## Appendix. Rovibrational levels and spectroscopic constants of the Kratzer–Fues potential

### A.1 Premises and conventions

Two point masses $m_1$ and $m_2$ move in three dimensions according to the nonrelativistic Schrödinger equation. They have no spin or other internal angular momentum, no external field acts on them, and their interaction depends on their distance $r$ alone. For a diatomic molecule these premises describe nuclear motion on a single potential curve without electronic angular momentum. After the centre of mass has been separated, the relative motion has the Hamiltonian

$$
H=-\frac{\hbar^2}{2\mu}\nabla^2+V(r),\qquad \mu=\frac{m_1m_2}{m_1+m_2}.
$$

The interaction is taken to be the Kratzer–Fues potential,

$$
V(r)=-2D\left(\frac{a}{r}-\frac{a^2}{2r^2}\right)=D\left[\left(1-\frac{a}{r}\right)^2-1\right], \tag{A1}
$$

with $D>0$ and $a>0$. The first form is an attractive Coulomb term plus an inverse-square repulsion. The second shows that $V$ has its minimum $-D$ at $r=a$, where the curvature is $V''(a)=2D/a^2$. Since $V\to0$ as $r\to\infty$, the zero of energy is the dissociation limit, and we seek the states with $E<0$. A wave function is admitted if it is square integrable and has a finite mean value of $r^{-2}$, so that the repulsive part of (A1) has a finite expectation value.

The parameters combine into the dimensionless number $g>0$ defined by

$$
g^2=\frac{2\mu a^2D}{\hbar^2}. \tag{A2}
$$

The vibrational and rotational quantum numbers are $v$ and $J$, and we abbreviate

$$
w=v+\tfrac12,\qquad K=J(J+1).
$$

All spectroscopic constants are energies. In particular, $\omega_e$ is $\hbar$ times an angular frequency, and $\omega_ex_e$ is read as one symbol. Wavenumbers are obtained by dividing energies by $hc$. The letter $D$ denotes the well depth, whereas $D_J$ denotes the centrifugal distortion constant, whose subscript is a label and implies no dependence on $J$.

### A.2 The radial equation

Because $V$ is central, $H$ commutes with the orbital angular momentum, and its eigenfunctions can be chosen as

$$
\psi=\frac{u(r)}{r}\,\mathcal Y_{JM}(\theta,\varphi),\qquad J=0,1,2,\dots,\quad M=-J,\dots,J,
$$

where $\mathcal Y_{JM}$ is a normalized spherical harmonic. The normalization of $\psi$ becomes $\int_0^\infty|u|^2\,dr=1$. The angular part of the Laplacian acts on $\mathcal Y_{JM}$ as the factor $-K/r^2$, and the radial part turns $u/r$ into $u''/r$. Hence

$$
-\frac{\hbar^2}{2\mu}\frac{d^2u}{dr^2}+\left[-\frac{2Da}{r}+\frac{Da^2}{r^2}+\frac{\hbar^2K}{2\mu r^2}\right]u=Eu. \tag{A3}
$$

We introduce the scaled distance $x=r/a$ and a number $\beta>0$ through

$$
E=-\frac{\hbar^2\beta^2}{2\mu a^2}=-\frac{D\beta^2}{g^2}. \tag{A4}
$$

Multiplication of (A3) by $-2\mu a^2/\hbar^2=-g^2/D$ gives

$$
\frac{d^2u}{dx^2}+\left[-\beta^2+\frac{2g^2}{x}-\frac{g^2+K}{x^2}\right]u=0. \tag{A5}
$$

The repulsion and the centrifugal term have the same dependence on $x$ and have merged into one coefficient. Since $K+\tfrac14=(J+\tfrac12)^2$, this coefficient can be written as

$$
g^2+K=s^2-\tfrac14,\qquad s=\sqrt{\left(J+\tfrac12\right)^2+g^2}. \tag{A6}
$$

Equation (A5) is therefore the radial Coulomb equation with the angular momentum quantum number replaced by $s-\tfrac12$, which need not be an integer.

### A.3 Solution of the radial equation

**Behaviour at the origin.** The point $x=0$ is a regular singular point of (A5). Inserting $u\sim x^\lambda$ and collecting the most singular terms gives the indicial equation

$$
\lambda(\lambda-1)=s^2-\tfrac14,
$$

with the roots $\tfrac12\pm s$. By the theorem of Frobenius, one solution is $x^{1/2+s}$ times a power series, and every solution independent of it has the leading behaviour $x^{1/2-s}$. For the latter the integrand of $\langle r^{-2}\rangle$ behaves as $x^{-1-2s}$, and the integral diverges at the origin because $s>0$. Such solutions are not admitted, and from here on

$$
\lambda=s+\tfrac12. \tag{A7}
$$

**Reduction to Kummer's equation.** At large $x$ the bracket in (A5) tends to $-\beta^2$, which suggests separating the factor $e^{-\beta x}$. We write, without loss of generality,

$$
u=x^\lambda e^{-\beta x}f.
$$

With primes denoting derivatives with respect to $x$,

$$
u''=x^\lambda e^{-\beta x}\left[f''+2\left(\frac{\lambda}{x}-\beta\right)f'+\left(\frac{\lambda(\lambda-1)}{x^2}-\frac{2\lambda\beta}{x}+\beta^2\right)f\right].
$$

When this is inserted into (A5), the terms in $\beta^2$ cancel, and the terms in $x^{-2}$ cancel by the indicial equation. After multiplication by $x$ there remains

$$
xf''+2(\lambda-\beta x)f'+2(g^2-\lambda\beta)f=0.
$$

Changing to the variable $z=2\beta x$ and dividing by $2\beta$ gives Kummer's equation,

$$
z\frac{d^2f}{dz^2}+(2\lambda-z)\frac{df}{dz}-Af=0,\qquad A=\lambda-\frac{g^2}{\beta}. \tag{A8}
$$

The condition at the origin requires $f$ to be a power series, $f=\sum_{n\ge0}c_nz^n$ with $c_0\neq0$. The coefficient of $z^n$ in (A8) vanishes if

$$
c_{n+1}=\frac{n+A}{(n+1)(n+2\lambda)}\,c_n. \tag{A9}
$$

No denominator is zero, since $\lambda>0$. For $c_0=1$ the series is the confluent hypergeometric function ${}_1F_1(A;2\lambda;z)$.

**Behaviour at infinity.** Suppose first that $A$ is neither zero nor a negative integer. The series then does not terminate, and for $z\to+\infty$ it has the asymptotic form

$$
{}_1F_1(A;2\lambda;z)\sim\frac{\Gamma(2\lambda)}{\Gamma(A)}\,e^{z}z^{A-2\lambda}.
$$

The radial function grows as $z^{A-\lambda}e^{z/2}$ and is not square integrable. Suppose instead that $A=-v$ with $v=0,1,2,\dots$ Then (A9) gives $c_{v+1}=0$, so $f$ is a polynomial of degree $v$ and $u$ decays exponentially. The condition $A=-v$ is thus necessary and sufficient for an admissible solution with $E<0$.

### A.4 Levels and eigenfunctions

By (A7) and (A8), the condition $A=-v$ reads

$$
\beta=\frac{g^2}{N},\qquad N=v+\lambda=w+s. \tag{A10}
$$

Substitution into (A4) gives $E=-Dg^2/N^2$, that is,

$$
\boxed{\,E_{vJ}=-\frac{Dg^2}{\left[v+\tfrac12+\sqrt{\left(J+\tfrac12\right)^2+g^2}\,\right]^2}\,} \tag{A11}
$$

Under the premises of Section A.1 this formula holds for every $g>0$ and all non-negative integers $v$ and $J$. Each pair $(v,J)$ comprises $2J+1$ states, because $M$ does not enter (A3).

The number $N$ increases with both $v$ and $J$ and exceeds $g$. The levels therefore rise with either quantum number and lie in the interval $-D<E_{vJ}<0$. For each $J$ there are infinitely many of them, accumulating at the dissociation limit.

If $a\to0$ while $\kappa=2Da$ is held fixed, (A1) tends to $-\kappa/r$. In this limit $g^2=\mu\kappa a/\hbar^2\to0$, while $Dg^2=\mu\kappa^2/(2\hbar^2)$ stays constant. Equation (A11) then reduces to the Coulomb spectrum $-\mu\kappa^2/[2\hbar^2(v+J+1)^2]$.

The polynomial ${}_1F_1(-v;2s+1;z)$ is proportional to the generalized Laguerre polynomial $L_v^{(2s)}(z)$, so that

$$
u_{vJ}=C\,z^{s+1/2}e^{-z/2}L_v^{(2s)}(z),\qquad z=\frac{2g^2}{N}\,\frac{r}{a}. \tag{A12}
$$

This polynomial has $v$ simple positive zeros. Hence $v$ counts the radial nodes, which justifies calling it the vibrational quantum number.

To find $C$ we use the orthogonality relation, which also fixes our normalization of the polynomials,

$$
\int_0^\infty z^{2s}e^{-z}L_v^{(2s)}L_{v'}^{(2s)}\,dz=\frac{\Gamma(v+2s+1)}{v!}\,\delta_{vv'},
$$

and the recurrence relation

$$
zL_v^{(2s)}=(2v+2s+1)L_v^{(2s)}-(v+1)L_{v+1}^{(2s)}-(v+2s)L_{v-1}^{(2s)},
$$

in which $L_{-1}^{(2s)}=0$. The integrand of the norm contains one more power of $z$ than the orthogonality weight. The recurrence relation absorbs that power, its last two terms integrate to zero, and its first term supplies the factor $2v+2s+1=2N$. With $dr=aN\,dz/(2g^2)$ we obtain

$$
1=C^2\,\frac{aN}{2g^2}\,2N\,\frac{\Gamma(v+2s+1)}{v!},\qquad C=\frac{g}{N}\sqrt{\frac{v!}{a\,\Gamma(v+2s+1)}}. \tag{A13}
$$

The solution of (A3) made no use of $J$ being an integer, so $K$ may be treated as a continuous non-negative parameter. The derivative of the radial Hamiltonian with respect to $K$ is $\hbar^2/(2\mu r^2)$, and (A6) gives $\partial s/\partial K=1/(2s)$. The Hellmann–Feynman theorem, applied to the normalized and nondegenerate radial eigenfunction, then yields the mean rotational constant of a level:

$$
\left\langle\frac{\hbar^2}{2\mu r^2}\right\rangle_{vJ}=\frac{\partial E_{vJ}}{\partial K}=\frac{Dg^2}{sN^3}. \tag{A14}
$$

### A.5 Expansion in the quantum numbers

The Dunham coefficients $Y_{kl}$ are defined by the double power series

$$
E_{vJ}=\sum_{k=0}^\infty\sum_{l=0}^\infty Y_{kl}\,w^kK^l. \tag{A15}
$$

To obtain them, let $s_0=\sqrt{g^2+\tfrac14}$ be the value of $s$ at $J=0$, so that $s^2=s_0^2+K$. For $w<s$ the binomial series gives

$$
E_{vJ}=-\frac{Dg^2}{(s+w)^2}=-Dg^2\sum_{k=0}^\infty(-1)^k(k+1)\,\frac{w^k}{s^{k+2}}.
$$

For $K<s_0^2$ a second binomial series gives

$$
\frac{1}{s^{k+2}}=\frac{1}{s_0^{k+2}}\sum_{l=0}^\infty(-1)^l\,\frac{(k/2+1)_l}{l!}\left(\frac{K}{s_0^2}\right)^l,
$$

where $(b)_l=b(b+1)\cdots(b+l-1)$ and $(b)_0=1$. Combining the two series, we find every coefficient in closed form:

$$
Y_{kl}=(-1)^{k+l+1}\,(k+1)\,\frac{(k/2+1)_l}{l!}\;\frac{Dg^2}{s_0^{\,k+2l+2}}. \tag{A16}
$$

The range of (A15) follows by summing the absolute values of its terms. Removing the signs amounts to replacing $w$ by $-w$ and $K$ by $-K$ in the two binomial series. The sum over $l$ is then finite if $K<s_0^2$, and the subsequent sum over $k$ is finite if $w<\sqrt{s_0^2-K}$, with the value

$$
\sum_{k,l}|Y_{kl}|\,w^kK^l=\frac{Dg^2}{\left(\sqrt{s_0^2-K}-w\right)^2}.
$$

Both conditions are contained in $w^2+K<s_0^2$. Since $w^2=v(v+1)+\tfrac14$, the series (A15) converges absolutely to (A11) for

$$
v(v+1)+J(J+1)<g^2. \tag{A17}
$$

### A.6 Spectroscopic constants

We fix the signs of the spectroscopic constants by writing the term value, measured from the bottom of the well, as

$$
T_{vJ}=T_0+\omega_ew-\omega_ex_ew^2+B_eK-\alpha_ewK-D_JK^2. \tag{A18}
$$

Each constant is defined as the leading term, for large $g$, of the corresponding coefficient in (A15). For the five coefficients that multiply powers of $w$ and $K$, this term follows from (A16) on replacing $s_0$ by $g$:

| Constant | Coefficient | Value from (A16) | Leading term |
|---|---|---|---|
| $\omega_e$ | $Y_{10}$ | $2Dg^2/s_0^3$ | $2D/g$ |
| $\omega_ex_e$ | $-Y_{20}$ | $3Dg^2/s_0^4$ | $3D/g^2$ |
| $B_e$ | $Y_{01}$ | $Dg^2/s_0^4$ | $D/g^2$ |
| $\alpha_e$ | $-Y_{11}$ | $3Dg^2/s_0^5$ | $3D/g^3$ |
| $D_J$ | $-Y_{02}$ | $Dg^2/s_0^6$ | $D/g^4$ |

The constant term is $Y_{00}+D=D/(4g^2+1)$, whose leading part is $T_0=D/(4g^2)=B_e/4$.

The effect of replacing $s_0$ by $g$ can be bounded. With $p=k+2l+2$, the ratio of $Y_{kl}$ to its leading term is $(g/s_0)^p$, and Bernoulli's inequality gives

$$
1-\frac{p}{8g^2}\le\left(1+\frac{1}{4g^2}\right)^{-p/2}<1. \tag{A19}
$$

For the five tabulated coefficients $p\le6$, so each differs from its leading term by a fraction of at most $3/(4g^2)$.

Inserting (A2) into the entries for $\omega_e$ and $B_e$ gives

$$
\boxed{\,\omega_e=\frac{2D}{g}=\hbar\sqrt{\frac{2D}{\mu a^2}},\qquad B_e=\frac{D}{g^2}=\frac{\hbar^2}{2\mu a^2}\,} \tag{A20}
$$

Thus $\omega_e$ is the quantum of a harmonic oscillator with force constant $V''(a)$, and $B_e$ is the constant of a rigid rotor of length $a$. The two relations can be inverted:

$$
g=\frac{\omega_e}{2B_e},\qquad D=\frac{\omega_e^2}{4B_e}. \tag{A21}
$$

The remaining three entries are $3B_e$, $3B_e/g$ and $B_e/g^2$. Eliminating $g$ from them by (A21) gives

$$
\boxed{\,\omega_ex_e=3B_e,\qquad \alpha_e=\frac{6B_e^2}{\omega_e},\qquad D_J=\frac{4B_e^3}{\omega_e^2}\,} \tag{A22}
$$

At a given reduced mass the potential has two parameters. Once $\omega_e$ and $B_e$ are chosen, the well depth and the three constants in (A22) are fixed. Conversely, a choice of $D$ and $a$ leaves no freedom in $\omega_e$.

The remainder of (A18) also follows from (A16). At fixed $v$ and $J$, the term $Y_{kl}w^kK^l$ is of order $Dg^{-k-2l}$. Two contributions of order $Dg^{-3}$ are absent from (A18): the cubic term, with $Y_{30}=4D/g^3+O(Dg^{-5})$, and the second term of $Y_{10}=2D/g-3D/(4g^3)+O(Dg^{-5})$. Therefore

$$
E_{vJ}+D-T_{vJ}=\frac{D}{g^3}\,w\left(4w^2-\tfrac34\right)+O(Dg^{-4}). \tag{A23}
$$

The term $D_JK^2$ is itself of order $Dg^{-4}$ and is kept in (A18) as the leading term quadratic in $K$.

The parabola $\omega_ew-\omega_ex_ew^2$ reaches its maximum $\omega_e^2/(4\omega_ex_e)=D/3$ at $w=g/3$, whereas the levels (A11) go on rising towards an energy $D$ above the minimum. For this potential, extrapolating the two-term vibrational formula to zero level spacing gives one third of the well depth.

### A.7 Origin of the constants in the shape of the well

**Rotational terms.** With $\eta=1+K/g^2$, the bracket in (A3) is

$$
U(r)=-\frac{2Da}{r}+\frac{Da^2\eta}{r^2}.
$$

This is again of the form (A1), with equilibrium distance $a\eta$ and depth $D/\eta$. Rotation thus moves the minimum outwards and makes the well shallower. For $K<g^2$ the energy at the minimum has the expansion

$$
-\frac{D}{\eta}=-D+\frac{D}{g^2}K-\frac{D}{g^4}K^2+\dots,
$$

which reproduces $B_e$ and $D_J$. The curvature at the displaced minimum is $2D/(a^2\eta^3)$, so the harmonic quantum becomes

$$
\omega_e\eta^{-3/2}=\omega_e-\frac{3D}{g^3}K+\dots
$$

Multiplied by $w$, the second term is $-\alpha_ewK$. The constant $\alpha_e$ therefore measures the softening of the well by rotation.

**Anharmonicity.** For $J=0$ put $x=1+q/\sqrt g$ and expand $(1-1/x)^2$ about $x=1$. The radial Hamiltonian $H_r$ of (A3) becomes

$$
\frac{H_r+D}{B_e}=g\left(-\frac{d^2}{dq^2}+q^2\right)-2\sqrt g\,q^3+3q^4+O(g^{-1/2}).
$$

We treat this as a formal perturbation of an oscillator on the whole $q$ axis, whose unperturbed eigenvalues are $2gw$. In the oscillator states, $\langle v|q^4|v\rangle=\tfrac32(w^2+\tfrac14)$, so the quartic term contributes $\tfrac92w^2+\tfrac98$ in first order. The cubic term has no diagonal elements, by parity. It connects $v$ with $v\pm1$ and $v\pm3$, with

$$
|\langle v+1|q^3|v\rangle|^2=\tfrac98(v+1)^3,\qquad |\langle v+3|q^3|v\rangle|^2=\tfrac18(v+1)(v+2)(v+3).
$$

The downward elements follow on replacing $v$ by $v-1$ and $v-3$, respectively. The second-order contribution is

$$
\frac{4g}{2g}\cdot\frac18\left[9v^3-9(v+1)^3+\frac{v(v-1)(v-2)-(v+1)(v+2)(v+3)}{3}\right]=-\frac{15}{2}w^2-\frac78.
$$

The two contributions add to $-3w^2+\tfrac14$. After multiplication by $B_e$ they reproduce both $\omega_ex_e=3B_e$ and $T_0=B_e/4$.

### A.8 Numerical illustration: a model of N₂

Consider a Kratzer–Fues model of $^{14}\mathrm N_2$ with two equal masses of 14.003 amu, so that the reduced mass is 7.0015 amu. We assume a well depth $D$ of 10 eV and an equilibrium distance $a$ of 1.1 Å. These are round model parameters, and all the numbers below are properties of the model, not measured properties of nitrogen.

Equation (A2) gives $g^2$ = 4.053 × 10⁴ and $g$ = 201.33. The constants from (A20) and (A22) are listed with the magnitudes of the corresponding coefficients (A16).

| Constant | Leading term (cm⁻¹) | Magnitude of $Y_{kl}$ (cm⁻¹) |
|---|---|---|
| $\omega_e$ | 801.229 | 801.222 |
| $\omega_ex_e$ | 5.96955 | 5.96947 |
| $B_e$ | 1.98985 | 1.98982 |
| $\alpha_e$ | 0.0296507 | 0.0296502 |
| $D_J$ | 4.90915 × 10⁻⁵ | 4.90906 × 10⁻⁵ |

The relative differences between the two columns lie within the bound $3/(4g^2)$ = 1.85 × 10⁻⁵ that follows from (A19). For the ground state, (A14) gives a mean rotational constant of 1.97507 cm⁻¹, compared with 1.97502 cm⁻¹ from $B_e-\alpha_e/2$.

The next table compares the closed form (A11), measured from the bottom of the well, with the term formula (A18). All the listed levels satisfy the convergence condition (A17).

| $v$ | $J$ | $E_{vJ}+D$ (cm⁻¹) | $T_{vJ}$ (cm⁻¹) | Difference (cm⁻¹) |
|---|---|---|---|---|
| 0 | 0 | 399.621 | 399.620 | 0.0012 |
| 0 | 2 | 411.470 | 411.468 | 0.0015 |
| 0 | 20 | 1220.660 | 1220.470 | 0.19 |
| 1 | 0 | 1189.031 | 1188.910 | 0.12 |
| 1 | 20 | 1998.017 | 1997.307 | 0.71 |
| 5 | 0 | 4233.001 | 4226.680 | 6.32 |
| 10 | 0 | 7798.151 | 7755.263 | 42.9 |

In every row the term formula is within one percent of the closed form. For $v=10$ and $J=0$, the leading remainder in (A23) is 45.7 cm⁻¹, which matches the tabulated difference to within ten percent.

The two expressions part company at higher $v$: the term formula turns over near $v$ = 67, at about $D/3$ = 3.33 eV, while the closed form goes on rising towards the dissociation limit. The figure shows $E_{vJ}+D$ and $T_{vJ}$ at $J=0$ for the model with $D$ = 10 eV and $g$ = 201.33, with $v$ treated as a continuous variable.

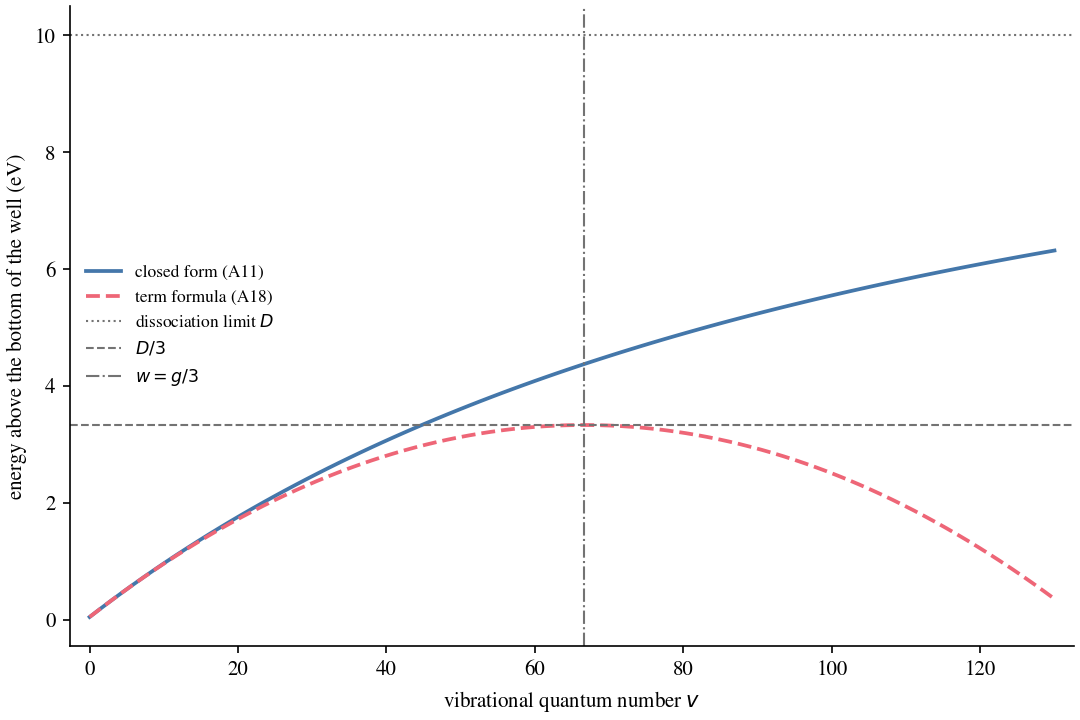

The first row is the zero-point energy of the model, so its dissociation energy from the ground state is $-E_{00}$ = 9.950 eV. Its fundamental vibrational interval $E_{10}-E_{00}$ is 789.41 cm⁻¹ from the closed form and 789.29 cm⁻¹ from $\omega_e-2\omega_ex_e$.